INDEX OF THE MODIFIED NODAL EQUATIONS: A SUPPLY ACROSS A CAPACITOR

An ideal supply v(t) sits directly across a decoupling capacitor C = 1 nF. The unknowns are the node potential e and the current j flowing from the node through the source to ground. What is the index ν of the circuit equations?

WRONG ATTEMPT (the answer is false)

1. Draw the capacitor as two parallel halves of 0.500 nF.
2. The halves form a loop of capacitors alone, which raises the index to 2.
3. Merge the halves into one capacitor. That loop is gone, and there is no cutset of inductors and current sources.
4. So the index is 1.

Stop and predict: how do the equations change at step 3?

THE SYMPTOM

They don't change. Both drawings give

C e′ + j = 0,  −e = −v,

because C/2 + C/2 = C. One system cannot have both index 2 and index 1.

THE FAULTY LINE

Line 2 is at fault: it blames the loop of capacitors alone. Line 4 inherits the error.

MENDED DERIVATION

Take constant positive R, L and C, independent sources, no loop of voltage sources alone and no cutset of current sources alone. With incidence matrices A (ground row removed), positive diagonal C, G, L and x = (e, i_L, j), the equations are E x′ + B x = q, where

E = diag(A_C C A_Cᵀ, L, 0)

B = [ A_R G A_Rᵀ, A_L, A_V ; −A_Lᵀ, 0, 0 ; −A_Vᵀ, 0, 0 ].

Here ν is the Kronecker index: for ν ≥ 1, (sE + B)⁻¹ grows as s^(ν−1) when s → ∞.

Let the columns of Q span the potentials with zero voltage across every capacitor. Projecting onto the kernel of E removes the derivatives. Then ν ≤ 1 exactly when this matrix is invertible:

K = [ QᵀA_R G A_RᵀQ, QᵀA_V ; −A_VᵀQ, 0 ].

Stop and predict: which circuits make K singular?

Let K(y, z) = 0. Multiplying by (y, z)ᵀ gives A_RᵀQy = 0, hence also A_VᵀQy = 0 and QᵀA_V z = 0.

• y ≠ 0: some nonzero potentials Qy put no voltage across any C, R or V. This happens exactly when there is a cutset of inductors and/or current sources.
• z ≠ 0: A_V z lies in the range of A_C. This happens exactly when a loop of capacitors and voltage sources contains a voltage source.

A capacitor that closes a loop of capacitors adds a column already in the span of A_C. Q stays the same, and so does K.

If K is singular, ν = 2. Suppose ν ≥ 3. Then there are vectors with x₁ ≠ 0, Ex₁ = 0, Ex₂ = Bx₁ and Ex₃ = Bx₂. So x₁ᵀBx₁ = x₁ᵀEx₂ = 0, and since B + Bᵀ is positive semidefinite, Bᵀx₁ = −Bx₁. Hence x₂ᵀEx₂ = x₂ᵀBx₁ = −x₃ᵀEx₁ = 0, so Ex₂ = 0 and Bx₁ = 0. Then sE + B is singular for every s, which contradicts solvability.

For the supply across the capacitor, Q is empty and K = 0: the index is 2. Solving gives e = v and j = −C v′.

Stop and predict: put a resistor between the supply and the two halves. What is the index now?

It is 1. The loop of capacitors remains, but no loop of capacitors and voltage sources contains the supply.

SIZE OF THE ERROR

The wrong index is too low by 1. For a supply ripple of amplitude a = 1 mV and frequency f, the current amplitude is 2πfCa: 0.0628 mA at 10 MHz and 6.28 mA at 1000 MHz. Index 2 means growth as s¹, index 1 growth as s⁰. Scaling from the lower frequency with the wrong exponent leaves the current at 0.0628 mA, which is 6.22 mA too small at the higher frequency.

The two curves start together at 10 MHz and move steadily apart: the true current rises in proportion to f, while the one scaled with the wrong index stays flat. Plotted is the current amplitude against the ripple frequency, both on logarithmic axes, with C = 1 nF and a = 1 mV held fixed.

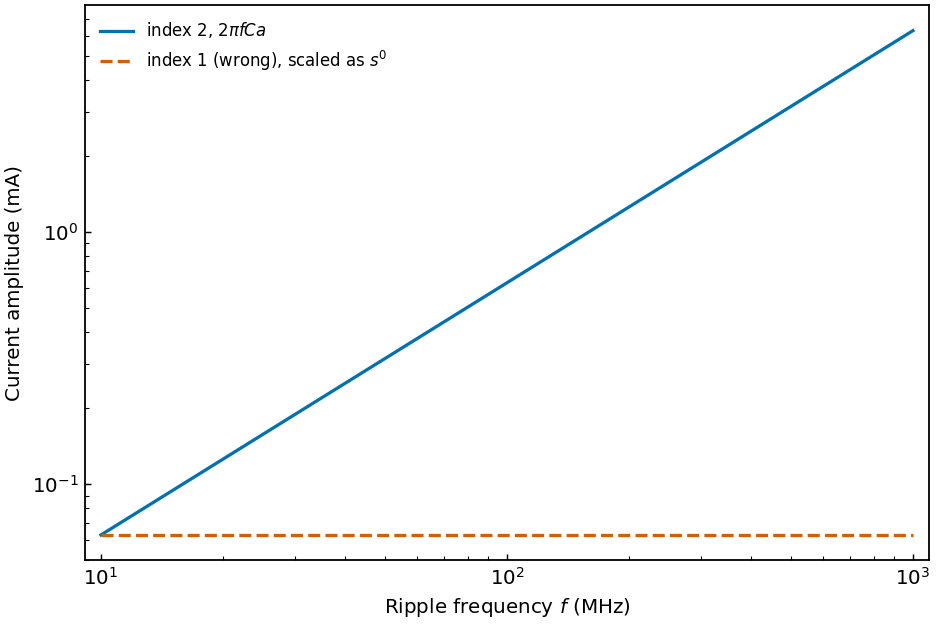

